# Azimuthal positions of Renninger peaks

**Premises.** Reciprocal vectors carry no factor $2\pi$: a node $\mathbf H$ of the reciprocal lattice belongs to planes of spacing $1/H$, where $H=|\mathbf H|$. The incident wave is plane and monochromatic, with wave vector $\mathbf k_0$ of length $K=1/\lambda$. The crystal is rigid and periodic, scattering is elastic, and refraction is left out. A node $\mathbf Q$ is *in reflection* when $|\mathbf k_0+\mathbf Q|=K$. It then lies on the Ewald sphere, which has radius $K$ and centre $-\mathbf k_0$ and passes through the origin $O$.

**Axes.** The axes are fixed in the crystal: $\hat{\mathbf z}$ along the primary node $\mathbf H$, $\hat{\mathbf x}$ along a chosen reference direction normal to $\mathbf H$, and $\hat{\mathbf y}=\hat{\mathbf z}\times\hat{\mathbf x}$. Azimuths run from $\hat{\mathbf x}$ towards $\hat{\mathbf y}$. The scan angle $\psi$ is the azimuth of $-\mathbf k_0$, the direction towards the source. With the beam fixed in the laboratory, $\psi$ increases when the crystal turns clockwise as seen from the tip of $\mathbf H$.

## Problem 1. Keeping the primary reflection excited

For $\lambda H<2$, find all incident wave vectors that keep $\mathbf H$ in reflection. Describe the path of the centre of the Ewald sphere.

**Solution.** Squaring $|\mathbf k_0+\mathbf H|=K$ gives

$$2\,\mathbf k_0\cdot\mathbf H+H^2=0 .$$

This fixes the $z$ component of $\mathbf k_0$ at $-H/2$. Since $|\mathbf k_0|=K$, the component normal to $\mathbf H$ has the length

$$\kappa=\sqrt{\frac1{\lambda^2}-\frac{H^2}{4}}=K\cos\theta,\qquad \sin\theta=\frac{\lambda H}{2},\tag{1}$$

where $\theta$ is the Bragg angle. The direction of this component is free. With $\hat{\mathbf n}=(\cos\psi,\sin\psi,0)$, the incident and reflected wave vectors are

$$\mathbf k_0=-\kappa\,\hat{\mathbf n}-\frac H2\,\hat{\mathbf z},\qquad \mathbf k_H=\mathbf k_0+\mathbf H=-\kappa\,\hat{\mathbf n}+\frac H2\,\hat{\mathbf z}.\tag{2}$$

The centre $-\mathbf k_0$ runs on a circle of radius $\kappa$ in the plane that bisects the segment from $O$ to $\mathbf H$ at right angles. Both $O$ and $\mathbf H$ stay on the sphere for every $\psi$. The intensity along $\mathbf k_H$ as a function of $\psi$ is the Renninger scan.

## Problem 2. When a second node crosses the sphere

A node $\mathbf L$ has the component $L_z$ along $\mathbf H$ and a component of length $L_n$ and azimuth $\psi_0$ normal to $\mathbf H$. Find the values of $\psi$ at which it is in reflection together with $\mathbf H$. Decide at which of them it enters the sphere.

**Solution.** Put $\mathbf k_L=\mathbf k_0+\mathbf L$ and define

$$\varepsilon_L(\psi)=|\mathbf k_L|^2-K^2=L^2+2\,\mathbf k_0\cdot\mathbf L .$$

The node lies inside the sphere for $\varepsilon_L<0$ and on it for $\varepsilon_L=0$. We have $\hat{\mathbf n}\cdot\mathbf L=L_n\cos(\psi-\psi_0)$ and $HL_z=\mathbf L\cdot\mathbf H$, so (2) gives

$$\varepsilon_L(\psi)=L^2-\mathbf L\cdot\mathbf H-2\kappa L_n\cos(\psi-\psi_0).\tag{3}$$

For $L_n=0$ this is the constant $L_z(L_z-H)$, which vanishes for $O$ and $\mathbf H$ and for no other node on the axis. For $L_n>0$ the zeros are

$$\boxed{\;\psi=\psi_0\pm\beta,\qquad \cos\beta=\frac{L^2-\mathbf L\cdot\mathbf H}{2L_n\sqrt{1/\lambda^2-H^2/4}}\;}\tag{4}$$

with $0\le\beta\le180^\circ$, provided that the fraction lies between $-1$ and $1$.

In terms of $\beta$, equation (3) reads

$$\varepsilon_L=2\kappa L_n\,[\cos\beta-\cos(\psi-\psi_0)],$$

which is negative for $|\psi-\psi_0|<\beta$. As $\psi$ increases, the node enters the sphere at $\psi_0-\beta$ and leaves it at $\psi_0+\beta$. The midpoint $\psi_0$ of this interval is independent of the wavelength. Its length $2\beta$ is independent of the choice of $\hat{\mathbf x}$.

No property of the radiation other than $\lambda$ was used. Under the stated premises, (4) holds for X-rays, electrons and neutrons alike.

## Problem 3. The limiting wavelength

Find the longest wavelength at which a node with $L_n>0$ reaches the sphere. What happens to its two crossings as this wavelength is approached?

**Solution.** Write (4) as $\cos\beta=\rho/\kappa$, where

$$\rho=\frac{\mathbf L\cdot(\mathbf L-\mathbf H)}{2L_n}$$

is fixed by the lattice. A solution requires $\rho^2\le\kappa^2$, that is, $K^2\ge\rho^2+H^2/4$.

The vector product $\mathbf L\times(\mathbf L-\mathbf H)=-\mathbf L\times\mathbf H$ has length $HL_n$. Lagrange's identity therefore gives

$$[\mathbf L\cdot(\mathbf L-\mathbf H)]^2+H^2L_n^2=L^2\,|\mathbf H-\mathbf L|^2 .$$

Division by $4L_n^2$ turns the left side into $\rho^2+H^2/4$. The condition becomes

$$\lambda\le\lambda_{\max}=\frac{2L_n}{L\,|\mathbf H-\mathbf L|}.\tag{5}$$

The triangle with corners $O$, $\mathbf H$, $\mathbf L$ has the sides $H$, $L$, $|\mathbf H-\mathbf L|$ and the area $HL_n/2$. Its circumradius, the product of the sides divided by four times the area, equals $1/\lambda_{\max}$. Thus (5) says that the circle through the three nodes must fit on the sphere.

As $\lambda$ grows, $\kappa$ falls, and there are three cases.

- For $\rho>0$, $\beta$ falls to zero and the crossings merge at $\psi_0$.
- For $\rho<0$, $\beta$ rises to $180^\circ$ and they merge at $\psi_0+180^\circ$.
- For $\rho=0$, $\beta$ stays at $90^\circ$ for all $\lambda<2/H$.

## Problem 4. The coupling reflection

(a) With $\mathbf H$ and $\mathbf L$ both in reflection, which reflection sends the wave $\mathbf k_L$ into the direction $\mathbf k_H$?

(b) At which azimuths does the node $\mathbf H-\mathbf L$ itself cross the Ewald sphere?

**Solution.** (a) The required change of wave vector is

$$\mathbf k_H-\mathbf k_L=\mathbf H-\mathbf L .$$

A difference of two nodes is a node. Since $|\mathbf k_L|=|\mathbf k_H|=K$, the wave $\mathbf k_L$ satisfies the Bragg condition for it. Hence $\mathbf H-\mathbf L$ is the coupling reflection. It opens the route $\mathbf k_0\to\mathbf k_L\to\mathbf k_H$ at both azimuths (4), with no further geometrical condition.

(b) The numerator of (4) is $-\mathbf L\cdot(\mathbf H-\mathbf L)$, which is unchanged when $\mathbf L$ and $\mathbf H-\mathbf L$ are exchanged. The normal component of $\mathbf H-\mathbf L$ is opposite to that of $\mathbf L$, so it has the same length $L_n$ and the azimuth $\psi_0+180^\circ$. The two nodes therefore share $\beta$, and $\mathbf H-\mathbf L$ crosses at

$$\psi=\psi_0+180^\circ\pm\beta ,\tag{6}$$

with $\mathbf L$ as its coupling reflection. The set of all crossings thus repeats after $180^\circ$, whatever the lattice.

Adding (3) for the two nodes gives $\varepsilon_L+\varepsilon_{H-L}=2(L^2-\mathbf L\cdot\mathbf H)$. They are on the sphere at the same azimuth if and only if $\beta=90^\circ$.

## Problem 5. Which routes are open in wurtzite

The wurtzite cell has axes $\mathbf a_1$, $\mathbf a_2$ of length $a$ at $120^\circ$, and an axis of length $c$ normal to both. Zn occupies $(\tfrac13,\tfrac23,0)$ and $(\tfrac23,\tfrac13,\tfrac12)$. The O sites follow by a shift $(0,0,u)$. Nodes are written $(h,k,l)$.

Assume spherical atoms, with scattering factors that depend on the length of the scattering vector and obey $|f_{\rm Zn}|>|f_{\rm O}|$. Take $F(\mathbf Q)=\sum_j f_j\exp(2\pi i\,\mathbf Q\cdot\mathbf r_j)$. Show that $(0,0,1)$ is forbidden, and find the nodes for which $F(\mathbf L)F(\mathbf H-\mathbf L)\neq0$ when $\mathbf H=(0,0,1)$.

**Solution.** The sum over the four atoms factorises as $F=BG$, with

$$B=f_{\rm Zn}+f_{\rm O}\,e^{2\pi i l u},\qquad G=e^{2\pi i(h+2k)/3}+(-1)^l\,e^{2\pi i(2h+k)/3}.$$

The assumed inequality makes $B\ne0$. Modulo 3 we have $h+2k\equiv h-k$ and $2h+k\equiv-(h-k)$. With $\varphi=2\pi(h-k)/3$,

$$G=e^{i\varphi}+(-1)^le^{-i\varphi}=\begin{cases}2\cos\varphi,& l\text{ even},\\ 2i\sin\varphi,& l\text{ odd}.\end{cases}$$

Here $\cos\varphi$ is $1$ or $-\tfrac12$. So $F$ vanishes if and only if $l$ is odd and $h-k$ is a multiple of 3. This includes $(0,0,1)$, for every $u$.

The coupling reflection of $\mathbf L=(h,k,l)$ is $(-h,-k,1-l)$. It has the phase $-\varphi$, and one of $l$ and $1-l$ is odd while the other is even. For even $l$ the product of the two factors $G$ is $-4i\sin\varphi\cos\varphi$, and for odd $l$ it has the opposite sign:

$$G(\mathbf L)\,G(\mathbf H-\mathbf L)=(-1)^{l+1}\,2i\sin2\varphi .\tag{7}$$

Its modulus is $\sqrt3$ if $h-k$ is not a multiple of 3, and zero otherwise. Call the nodes of the first kind *active*. The integer

$$m=h^2+hk+k^2=(h-k)^2+3hk$$

is divisible by 3 if and only if $h-k$ is. A node is therefore active when 3 does not divide $m$.

## Problem 6. The crossings for the $(0,0,1)$ axis

Specialise (4) to $\mathbf H=(0,0,1)$, with $\hat{\mathbf x}$ along the node $(1,0,0)$. Find the symmetry of the set of active crossings, and show that the nodes cross in pairs.

**Solution.** The reciprocal axes in the basal plane have the length $a^*=2/(\sqrt3\,a)$ and enclose $60^\circ$, and $H=1/c$. In Cartesian components,

$$\mathbf L=\left(a^*\left(h+\tfrac k2\right),\ \tfrac{\sqrt3}{2}\,a^*k,\ \frac lc\right).$$

It follows that

$$L_n=a^*\sqrt m,\qquad \cos\psi_0=\frac{2h+k}{2\sqrt m},\qquad \sin\psi_0=\frac{\sqrt3\,k}{2\sqrt m}.\tag{8}$$

With $L^2=ma^{*2}+l^2/c^2$ and $\mathbf L\cdot\mathbf H=l/c^2$, equation (4) becomes

$$\cos\beta=\frac{m\,a^{*2}+l(l-1)/c^2}{2\kappa\,a^*\sqrt m},\qquad \kappa=\sqrt{\frac1{\lambda^2}-\frac1{4c^2}}.\tag{9}$$

For integer $l$ the product $l(l-1)$ is not negative, so $\beta<90^\circ$. The node crosses twice if $\cos\beta<1$, that is, if

$$l(l-1)<\Lambda_m=c^2a^*\sqrt m\,\left(2\kappa-a^*\sqrt m\right).\tag{10}$$

*Symmetry.* A rotation by $60^\circ$ about $\hat{\mathbf z}$ and the reflection $y\to-y$ map the reciprocal lattice onto itself and preserve $m$ and $l$. They therefore preserve $\beta$ and take active nodes to active nodes. The set of crossings is invariant under $\psi\to\psi+60^\circ$ and $\psi\to-\psi$. Each crossing is represented by its *reduced azimuth* $\tilde\psi$, the distance from $\psi$ to the nearest multiple of $60^\circ$, which lies between $0$ and $30^\circ$.

*Pairs.* The product $l(l-1)$ is unchanged by $l\to1-l$. The nodes

$$\mathbf L=(h,k,l),\qquad \mathbf L'=(h,k,1-l)$$

are distinct, because $l$ is an integer, and have the same $\psi_0$, $L_n$ and $\beta$. Thus $\varepsilon_{L'}=\varepsilon_L$ at every $\psi$. At each crossing at least four nodes lie on the sphere: $O$, $\mathbf H$, $\mathbf L$ and $\mathbf L'$. The partner $\mathbf L'$ differs from the coupling node $\mathbf H-\mathbf L$ by the signs of $h$ and $k$.

## Problem 7. Do the two routes of a pair cancel?

In the second Born approximation, the route through $\mathbf L$ adds to the wave $\mathbf k_H$ the amplitude

$$A_L\propto\frac{F(\mathbf H-\mathbf L)\,F(\mathbf L)\,P_L}{\varepsilon_L(\psi)},$$

with a constant common to all routes. For a scalar wave $P_L=1$. For X-rays with incident and outgoing unit polarisation vectors $\mathbf e_0$ and $\mathbf e_H$,

$$P_L=\mathbf e_H\cdot\mathbf e_0-\frac{(\mathbf e_H\cdot\mathbf k_L)(\mathbf k_L\cdot\mathbf e_0)}{K^2}.$$

Define the position of a Renninger peak as a pole of the summed amplitude in $\psi$. Decide whether an active pair with $\beta>0$ gives a peak on $(0,0,1)$, taking no other active pair to cross at the same azimuth.

**Solution.** The factor $B$ depends on $m$ and $l$. Each route of the pair contains one reflection with $(m,l)$ and one with $(m,1-l)$, so the products of the factors $B$ are equal. By (7), the products of the factors $G$ have opposite signs. The denominators are equal, hence

$$A_L+A_{L'}\propto\frac{F(\mathbf H-\mathbf L)\,F(\mathbf L)\,(P_L-P_{L'})}{\varepsilon_L(\psi)}.$$

For a scalar wave the two routes cancel, and there is no peak at this order.

For X-rays, use the orthonormal frame $\hat{\mathbf n}$, $\boldsymbol\sigma=\hat{\mathbf z}\times\hat{\mathbf n}$, $\hat{\mathbf z}$. By (2), $\boldsymbol\sigma$ is normal to both $\mathbf k_0$ and $\mathbf k_H$. The polarisation vectors in the plane of scattering are

$$\boldsymbol\pi_0=-\sin\theta\,\hat{\mathbf n}+\cos\theta\,\hat{\mathbf z},\qquad \boldsymbol\pi_H=\sin\theta\,\hat{\mathbf n}+\cos\theta\,\hat{\mathbf z}.$$

In this frame $\mathbf k_L=(p,q,w)$ and $\mathbf k_{L'}=(p,q,-w)$, where

$$p=L_n\cos(\psi_0-\psi)-\kappa,\qquad q=L_n\sin(\psi_0-\psi),\qquad w=\frac{2l-1}{2c}.$$

The term $\mathbf e_H\cdot\mathbf e_0$ drops out of $P_L-P_{L'}$. Of the second term, the part that is odd in $w$ remains:

| channel | $(\mathbf e_H\cdot\mathbf k_L)(\mathbf k_L\cdot\mathbf e_0)$ | $P_L-P_{L'}$ |
|---|---|---|
| $\sigma\to\sigma$ | $q^2$ | $0$ |
| $\pi\to\pi$ | $w^2\cos^2\theta-p^2\sin^2\theta$ | $0$ |
| $\sigma\to\pi$ | $q\,(w\cos\theta+p\sin\theta)$ | $-2qw\cos\theta/K^2$ |
| $\pi\to\sigma$ | $q\,(w\cos\theta-p\sin\theta)$ | $-2qw\cos\theta/K^2$ |

At the crossings $\psi=\psi_0\pm\beta$ we have $q=\mp L_n\sin\beta$. In the two mixed channels, therefore,

$$P_L-P_{L'}=\pm\frac{\lambda^2L_n}{c}\,(2l-1)\sin\beta\cos\theta .\tag{11}$$

This is not zero, since $2l-1$ is odd and $0<\beta<90^\circ$. Each such pair gives an X-ray peak at both of its azimuths. At this order the peak turns $\sigma$ polarisation into $\pi$ and $\pi$ into $\sigma$.

## Problem 8. The $(0,0,1)$ scan of ZnO

ZnO has $a=3.25$ Å and $c=5.207$ Å at room temperature (compiled values, listed in arXiv:1206.3780). Take these numbers as they stand, with X-rays of wavelength $\lambda=1.54$ Å. Find all Renninger peaks of $(0,0,1)$ and count them over a full turn. Which peaks disappear first when $\lambda$ is increased?

**Solution.** The Bragg angle is $\theta=8.50^\circ$. The two lengths in (9) are $a^*=0.3553$ Å$^{-1}$ and $\kappa=0.6422$ Å$^{-1}$.

*Basal indices.* Condition (10) requires $\Lambda_m>0$, or $m<(2\kappa/a^*)^2=13.07$. The positive values of $h^2+hk+k^2$ below this bound are 1, 3, 4, 7, 9, 12 and 13. The active ones are 1, 4, 7 and 13.

- For $m=1$ and $m=4$ there are six pairs $(h,k)$ each, represented by $(1,0)$ and $(2,0)$, with $\psi_0=0$.
- For $m=7$ there are twelve, represented by $(2,1)$, with $\psi_0=19.11^\circ$.
- For $m=13$ there are twelve, represented by $(3,1)$, with $\psi_0=13.90^\circ$.

The other members of each set follow from the rotations and reflections of Problem 6.

*Layers.* The bounds in (10) are $\Lambda_1=8.95$, $\Lambda_4=11.1$, $\Lambda_7=8.78$ and $\Lambda_{13}=0.12$. The product $l(l-1)$ takes the values 0, 2, 6, 12 and so on. For $m=1$, 4 and 7 the first three values are admitted, so $l$ runs from $-2$ to 3. For $m=13$ the admitted layers are $l=0$ and 1.

*One case in full.* The node $(1,0,0)$ has the coupling reflection $(-1,0,1)$. Its partner $(1,0,1)$ has the coupling reflection $(-1,0,0)$. For both, $\cos\beta=a^*/(2\kappa)=0.2766$ and $\psi_0=0$. They enter the sphere together at $\psi=-73.94^\circ$ and leave it at $\psi=+73.94^\circ$. Both crossings reduce to $\tilde\psi=\beta-60^\circ=13.94^\circ$.

*All cases.* Equations (8) and (9) give the table. Where two reduced azimuths stand, the first comes from $\psi_0-\beta$ and the second from $\psi_0+\beta$.

| $(h,k)$ | $l$ of the pair | $\cos\beta$ | $\beta$ (degrees) | $\tilde\psi$ (degrees) |
|---|---|---|---|---|
| $(1,0)$ | $0,\ 1$ | 0.2766 | 73.94 | 13.94 |
| $(1,0)$ | $-1,\ 2$ | 0.4383 | 64.01 | 4.01 |
| $(1,0)$ | $-2,\ 3$ | 0.7615 | 40.40 | 19.60 |
| $(2,0)$ | $0,\ 1$ | 0.5532 | 56.41 | 3.59 |
| $(2,0)$ | $-1,\ 2$ | 0.6341 | 50.65 | 9.35 |
| $(2,0)$ | $-2,\ 3$ | 0.7957 | 37.28 | 22.72 |
| $(2,1)$ | $0,\ 1$ | 0.7319 | 42.96 | 23.85; 2.06 |
| $(2,1)$ | $-1,\ 2$ | 0.7930 | 37.54 | 18.43; 3.36 |
| $(2,1)$ | $-2,\ 3$ | 0.9151 | 23.77 | 4.67; 17.12 |
| $(3,1)$ | $0,\ 1$ | 0.9974 | 4.17 | 9.73; 18.07 |

*Count.* The 14 reduced azimuths lie strictly between $0$ and $30^\circ$ and are all different; the closest two are $0.23^\circ$ apart. No two active pairs cross together, so by Problem 7 each entry is a peak. Each occurs twelve times in a turn, at $\pm\tilde\psi$ plus multiples of $60^\circ$, which makes 168 peaks. Counting nodes gives the same total: there are $6\,(6+6+12)+2\cdot12=168$ active nodes that cross, each crosses twice, and each peak uses two crossings.

*Wavelength limit.* Every $\cos\beta$ in the table scales as $1/\kappa$, so the row with the largest value reaches 1 first. This is the row $(3,1)$. For $l=0$ we have $L=L_n$, and (5) gives

$$\lambda_{\max}=\frac{2}{\sqrt{13\,a^{*2}+1/c^2}}=1.544\ \text{Å}.$$

At this wavelength its two peaks merge at $\tilde\psi=13.90^\circ$, and beyond it they are absent.

Compared with the other three pairs with $l=0,1$, the pair $(3,1)$ reaches its limit at the shortest wavelength, as the plot of $\beta$ against $\lambda$ for $a=3.25$ Å and $c=5.207$ Å shows. Each half-angle falls ever more steeply to zero at its own $\lambda_{\max}$, and is drawn as zero beyond it, where the pair no longer crosses. The wavelength of the table, $1.54$ Å, lies just below the limit for $(3,1)$, where $\beta$ is only $4.17^\circ$.

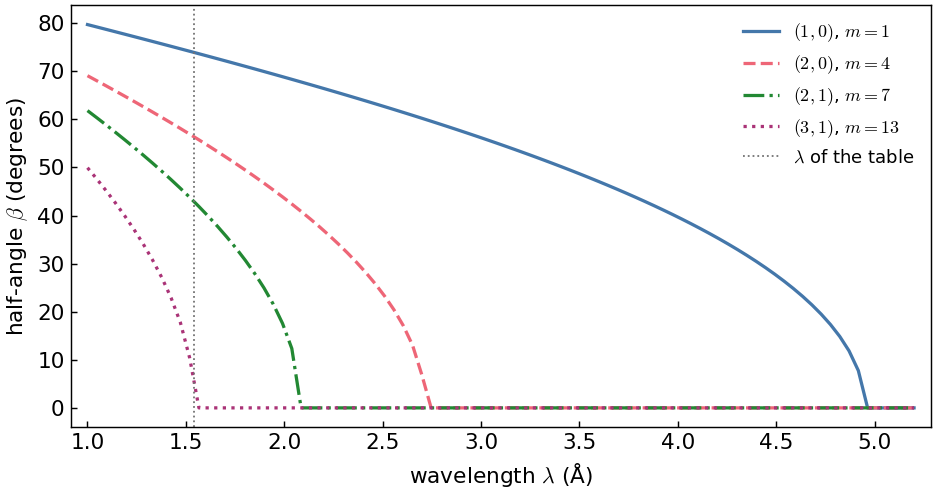

## Problem 9. Lattice constants of a strained ZnO layer

A strained ZnO layer keeps the wurtzite symmetry. In its $(0,0,1)$ scan at the same wavelength, the $(1,0)$ peak with $l=0,1$ lies at $\tilde\psi=13.90^\circ$, and the $(1,0)$ peak with $l=-2,3$ lies at $\tilde\psi=19.30^\circ$. Both readings are made up for the exercise. Each $\beta$ is taken to lie in the same $30^\circ$ interval as in Problem 8. Find $a$ and $c$.

**Solution.** Call the two half-angles $\beta_1$ and $\beta_3$, after the larger $l$ of each pair. In Problem 8 the first lies between $60^\circ$ and $90^\circ$ and the second between $30^\circ$ and $60^\circ$. Hence

$$\beta_1=60^\circ+13.90^\circ=73.90^\circ,\qquad \beta_3=60^\circ-19.30^\circ=40.70^\circ .$$

With $m=1$, equation (9) gives

$$\cos\beta_1=\frac{a^*}{2\kappa},\qquad \cos\beta_3=\frac{a^{*2}+6/c^2}{2\kappa a^*}.$$

In the quotient $\kappa$ cancels, and with it the wavelength. Using $a^{*2}=4/(3a^2)$,

$$\frac{\cos\beta_3}{\cos\beta_1}=1+\frac{9a^2}{2c^2},\qquad \left(\frac ac\right)^2=\frac29\left(\frac{\cos\beta_3}{\cos\beta_1}-1\right).\tag{12}$$

The wavelength sets the scale. Insert $\kappa=1/(\sqrt3\,a\cos\beta_1)$ into $1/\lambda^2=\kappa^2+1/(4c^2)$ and multiply by $a^2$:

$$a=\lambda\sqrt{\frac1{3\cos^2\beta_1}+\frac14\left(\frac ac\right)^2}.\tag{13}$$

The readings give $c/a=1.611$ from (12), then $a=3.242$ Å from (13), and so $c=5.222$ Å. Relative to the compiled constants of Problem 8, the layer has a strain of $-0.26$ % in the basal plane and $0.29$ % along the $c$ axis.